Potential of spherical atoms and the minimum of a monatomic anion

Conventions and premises

Atomic units are used: lengths in bohr (a₀ = 0.5292 Å), charges in e, potentials in Eₕ/e = 27.21 V. A unit point charge then has the potential 1/r. The potential V vanishes at infinity, and a prime means d/dr.

A point nucleus of charge Z ≥ 1 sits at the origin. The electron number density ρ is

(i) spherical and continuous,
(ii) positive at every finite r,
(iii) bounded by C exp(−κr) for some C, κ > 0,
(iv) held fixed, so that a test charge does not polarize it.

Define

N(r) = ∫₀^r 4πs²ρ(s) ds,  W(r) = ∫ᵣ^∞ 4πsρ(s) ds.

N(r) is the number of electrons inside radius r. The total number is Nₑ = N(∞), and the net charge is Q = Z − Nₑ. By (ii), N rises strictly from 0 toward Nₑ, and W > 0 at every finite r.

Problem 1. From shells to the atom

Find the potential of a unit charge spread evenly over a sphere of radius s. Use it to obtain V(r) for the atom.

Solution. Let u be the cosine of the angle between the field point and the source point. Averaging Coulomb's law over the sphere gives

½ ∫₋₁¹ du/√(r² + s² − 2rsu) = [(r + s) − |r − s|]/(2rs) = 1/max(r, s).

A shell with s < r acts as a point charge at the centre. A shell with s > r contributes 1/s per unit charge, independent of r.

The shell between s and s + ds carries the charge −4πs²ρ(s) ds. The inner shells therefore sum to −N(r)/r and the outer shells to −W(r). Adding the nucleus,

V(r) = [Z − N(r)]/r − ∫ᵣ^∞ 4πsρ(s) ds.  (1)

Problem 2. Slope, curvature and the limit at the nucleus

Differentiate (1) twice, and find V for r → 0.

Solution. From the definitions, N′ = 4πr²ρ and W′ = −4πrρ. Hence

V′ = −(Z − N)/r² − 4πrρ + 4πrρ.

The density terms cancel:

V′(r) = −[Z − N(r)]/r².  (2)

This is Gauss's law: the radial field −V′ is the enclosed charge divided by r². Multiply (2) by r² and differentiate again to get Poisson's equation,

V″ + (2/r)V′ = 4πρ.  (3)

Since ρ is bounded, N(r) is at most of order r³ near the origin, and N/r → 0. Thus

V(r) − Z/r → −W(0) as r → 0.  (4)

The electrons give the finite potential −W(0) at the nucleus, and V → +∞ there for any net charge.

Problem 3. Neutral atoms and cations

Separate the point-charge term Q/r from V. Show that V is positive and strictly decreasing if Q ≥ 0.

Solution. The enclosed charge is the net charge with the outer electrons taken away:

Z − N(r) = Q + ∫ᵣ^∞ 4πs²ρ(s) ds.  (5)

Insert this in (1) and join the two integrals:

V(r) = Q/r + P(r),  P(r) = (1/r) ∫ᵣ^∞ 4πs(s − r)ρ(s) ds.  (6)

P is the penetration term, due to the electrons beyond the field point. For s > r we have 0 < s(s − r) < s², so

0 < P(r) < [Nₑ − N(r)]/r.

By (iii) the upper bound decays exponentially, and rV → Q as r → ∞.

Now let Q ≥ 0. Equation (6) gives V > Q/r ≥ 0. Equation (5) gives Z − N(r) > 0, so V′ < 0 by (2). The potential of a neutral atom or a cation is positive and falls monotonically from +∞ to 0, with no stationary point at finite r.

Problem 4. Anions

Let Q < 0. Show that V has a single minimum. Find its position, curvature and depth, and count the zeros of V.

Solution. N(r) is continuous and rises strictly from 0 toward Nₑ > Z. It therefore passes through Z at one radius rₘ, the Sen–Politzer radius:

N(rₘ) = Z.  (7)

By (2), V′ < 0 for r < rₘ and V′ > 0 for r > rₘ. So rₘ is the single stationary point and the global minimum of V(r). In three dimensions this value is taken on the whole sphere r = rₘ. With V′ = 0, equation (3) gives the radial curvature

V″(rₘ) = 4πρ(rₘ) > 0.

At rₘ the first term of (1) vanishes, which leaves

Vₘ = V(rₘ) = −∫ᵣₘ^∞ 4πsρ(s) ds < 0.  (8)

The nucleus and the inner Z electrons cancel in the potential on this sphere. Outside it lie Nₑ − Z = |Q| electrons, and Vₘ is −|Q| times their mean value of 1/s. Each has s > rₘ, so

−|Q|/rₘ < Vₘ < 0.  (9)

Inside rₘ the potential falls strictly from +∞ to Vₘ and crosses zero once, at a radius r₀ < rₘ. Outside rₘ it rises toward 0 from below, with rV → Q, and has no further zero.

Problem 5. Closed forms for Slater shells

One electron has the normalized radial distribution

Dₙ(s) = (2ζ)²ⁿ⁺¹ s²ⁿ exp(−2ζs)/(2n)!,

with n = 1, 2, 3, … and exponent ζ > 0. Its density is Dₙ/(4πs²). Find the fraction qₙ of the electron beyond r, and its contributions wₙ to W and pₙ to P.

Solution. Put x = 2ζr. Repeated integration by parts gives, for integer m ≥ 0,

∫ₓ^∞ tᵐ e⁻ᵗ dt = m! e⁻ˣ Sₘ(x),  Sₘ(x) = 1 + x + … + xᵐ/m!.

With t = 2ζs,

qₙ = ∫ᵣ^∞ Dₙ ds = e⁻ˣ S₂ₙ(x),
wₙ = ∫ᵣ^∞ (Dₙ/s) ds = (ζ/n) e⁻ˣ S₂ₙ₋₁(x).

By (6), pₙ = qₙ/r − wₙ. In r wₙ the prefactor is x/(2n), which turns the term xᵏ⁻¹/(k − 1)! into (k/(2n)) xᵏ/k!. Therefore

pₙ = (e⁻ˣ/r) Σₖ [1 − k/(2n)] xᵏ/k!,  k = 0, …, 2n − 1.

The first three cases are

p₁ = (e⁻ˣ/r)(1 + x/2),
p₂ = (e⁻ˣ/r)(1 + 3x/4 + x²/4 + x³/24),
p₃ = (e⁻ˣ/r)(1 + 5x/6 + x²/3 + x³/12 + x⁴/72 + x⁵/6!).

Let shell n hold gₙ electrons and have its own exponent ζₙ, hence its own x. The contributions add:

V = Q/r + Σ gₙpₙ,  Z − N = Q + Σ gₙqₙ,  W = Σ gₙwₙ.  (10)

A finite sum of such shells that includes n = 1 satisfies (i) to (iii).

Problem 6. A two-electron anion

Model H⁻ by Z = 1 and two electrons with n = 1 and an assumed exponent ζ = 0.7 a₀⁻¹. Find r₀, rₘ and Vₘ.

Solution. With Q = −1, equation (10) reads

V = [(2 + x)e⁻ˣ − 1]/r,  Z − N = 2q₁ − 1.

The zero of V solves (2 + x)e⁻ˣ = 1. The root is x₀ = 1.146, so r₀ = 0.819 a₀.

Condition (7) becomes q₁ = ½, or

(1 + x + x²/2)e⁻ˣ = ½.

The root is xₘ = 2.674, so rₘ = xₘ/(2ζ) = 1.91 a₀. From (8),

Vₘ = −2ζ(1 + xₘ) exp(−xₘ) = −0.355 Eₕ/e.

This lies between −1/rₘ = −0.524 Eₕ/e and 0, as (9) requires. Since xₘ does not depend on ζ, the model has rₘ ∝ 1/ζ and Vₘ ∝ ζ: a more diffuse density gives a wider and shallower well.

Problem 7. A shell model for sodium and its ions

Take Z = 11 and the configuration 1s² 2s² 2p⁶ 3sᶠ, with f = 0, 1, 2 for Na⁺, Na, Na⁻. Model the density as a sum of orbital densities with the radial distributions of Problem 5. The assumed exponents, the same for every f, are

ζ₁ = 10.7 a₀⁻¹ (1s),  ζ₂ = 3.4 a₀⁻¹ (2s and 2p),  ζ₃ = 0.75 a₀⁻¹ (3s).

Show that the density is spherical, write down V, and treat the two ions.

Solution. An s orbital has a spherical density. For the filled 2p subshell, Unsöld's theorem gives Σₘ |Y₁ₘ|² = 3/(4π), summed over m = −1, 0, 1, which is independent of direction. So (10) applies, with g₁ = 2, g₂ = 8, g₃ = f and Q = 1 − f:

V = (1 − f)/r + 2p₁ + 8p₂ + f p₃,
Z − N = 1 − f + 2q₁ + 8q₂ + f q₃.  (11)

For Na⁺, V = 1/r + 2p₁ + 8p₂. It exceeds 1/r and decreases monotonically, by Problem 3.

For Na⁻, condition (7) becomes 2q₁ + 8q₂ + 2q₃ = 1. Its root in this model is

rₘ = 4.45 a₀ = 2.35 Å.

Equation (8) gives

Vₘ = −(2w₁ + 8w₂ + 2w₃) = −0.172 Eₕ/e = −4.69 V,

above the lower bound −1/rₘ = −0.225 Eₕ/e. The potential changes sign at r₀ = 2.04 a₀.

Problem 8. The neutral Na atom

For f = 1, tabulate the enclosed charge, the potential and the field. Find the behaviour at small and large r, and decide whether V has a minimum.

Solution. With Q = 0, equations (11) and (2) give

V = 2p₁ + 8p₂ + p₃,  Z − N = 2q₁ + 8q₂ + q₃,  −V′ = (Z − N)/r².

The model's values are:

r (a₀) | Z − N | V (Eₕ/e) | V (volts) | −V′ (Eₕ/(e a₀))
0.1 | 10.3 | 81.0 | 2210 | 1030
0.5 | 6.96 | 6.06 | 165 | 27.8
1 | 2.54 | 1.02 | 27.9 | 2.54
2 | 0.986 | 0.255 | 6.94 | 0.246
4 | 0.606 | 0.0402 | 1.09 | 0.0379
8 | 0.0458 | 6.43 × 10⁻⁴ | 0.0175 | 7.16 × 10⁻⁴

Small r. Since wₙ(0) = ζₙ/n, equation (4) gives the electronic potential at the nucleus,

−W(0) = −(2ζ₁ + 4ζ₂ + ζ₃/3) = −35.25 Eₕ/e.

Large r. The 3s term p₃ makes up 28.9 % of V at r = 0.5 a₀ and 99.7 % at r = 2 a₀. Because ζ₃ is the smallest exponent, the highest power in p₃ fixes the asymptotic form:

V ~ x⁵e⁻ˣ/(6! r),  x = 2ζ₃r → ∞.

The potential approaches zero from above, faster than any power of 1/r.

Minimum. At the radius 4.45 a₀, where the model anion has its minimum, the neutral atom still encloses the charge Z − N = 0.500 and has V = 0.714 V. Every qₙ is positive, so N(r) < 11 at every finite radius and (7) has no solution. Every pₙ is positive as well. The potential of neutral Na is therefore positive and monotonically decreasing, with no minimum. By Problem 3 this conclusion is independent of the assumed exponents and holds for any neutral density that satisfies (i) to (iv).

Only the curve for Na⁻ dips below zero in the plot of V(r) from (11): it crosses at r₀ = 2.04 a₀ and reaches its minimum Vₘ = −0.172 Eₕ/e at rₘ = 4.45 a₀ before rising toward zero as −1/r. With the same Z = 11 and the same exponents, the curves for Na⁺ and Na stay positive and fall monotonically, the cation's as 1/r and the neutral atom's much faster.

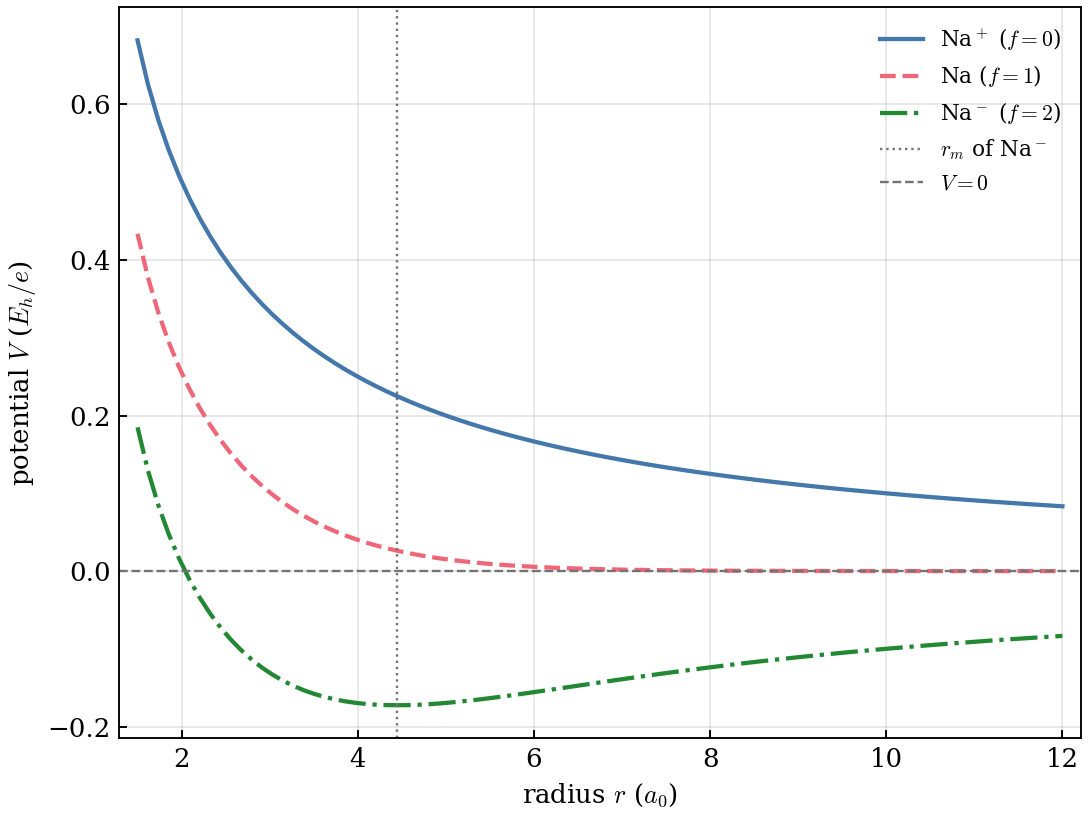

